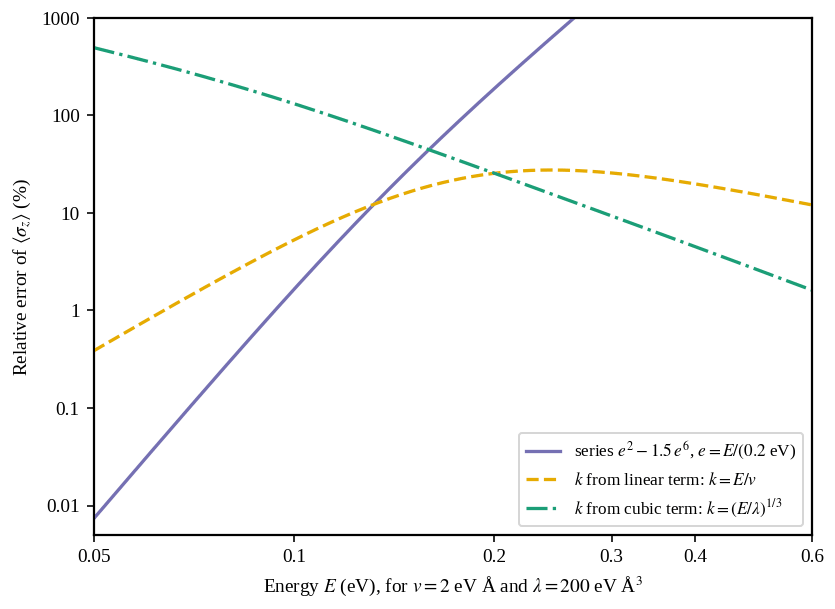

**Figure 1.** Relative error of three approximations to the out-of-plane spin $\langle\sigma_z\rangle$ of a warped Dirac surface state, against energy $E$ above the Dirac point. The reference is the exact solution of the minimal model with Dirac velocity $v$ and cubic warping coefficient $\lambda$, for momentum $k$ perpendicular to a mirror plane, where the tilt is largest. Solid: two-term series in $e=E/E^*$, with $E^*=\sqrt{v^3/\lambda}=0.2$ eV. Dashed and dash-dotted: the spin formula $\langle\sigma_z\rangle=\lambda k^2/\sqrt{v^2+\lambda^2k^4}$, with $k$ taken from the linear or the cubic term alone. Both axes are logarithmic. The parameters are illustrative and represent no particular material.

Each approximation has an energy range in which it is the most accurate (Fig. 1). In the model, $E^2=v^2k^2+\lambda^2k^6$ and $\langle\sigma_z\rangle=\lambda k^2/\sqrt{v^2+\lambda^2k^4}$, with the pseudospin identified with the true spin. The series is best up to its crossing with the dashed curve, but it fails abruptly. Where the solid curve passes 100%, its two terms cancel and the predicted tilt is zero; at higher energies the predicted sign is wrong. The dashed curve is lowest over the next interval, which ends at $E^*$. There the linear and cubic terms give the same momentum, $k=0.10$ Å$^{-1}$, and therefore the same error. Each estimate omits a positive contribution to $E^2$ and so overestimates $k$. Above $E^*$ the cubic estimate is best. If 10% is the largest acceptable error, no curve suffices between the point where the solid line reaches that level and the point, just below 0.3 eV, where the dash-dotted line falls through it. In this gap the full equation, a cubic in $k^2$ with one positive root, should be solved.

The dashed curve also turns over, although its momentum estimate keeps getting worse. At 0.6 eV the linear term gives $k=0.30$ Å$^{-1}$ and the cubic term 0.144 Å$^{-1}$. Since the exact momentum lies below both, the linear estimate is more than twice too large, yet the spin error at the right edge of the figure is only slightly above 10%. The reason is saturation: once $\lambda k^2$ exceeds $v$ well enough for warping to dominate the square root, $\langle\sigma_z\rangle$ approaches 1 and hardly responds to $k$. A good spin value here is thus no evidence of a good Fermi contour. The saturation itself belongs to the model truncated at third order, so the small errors at high energy measure agreement with that model, not with a real surface. Within the model, the errors depend only on $E/E^*$: for other positive $v$ and $\lambda$, all three curves shift together along the energy axis, and the order of preference is unchanged.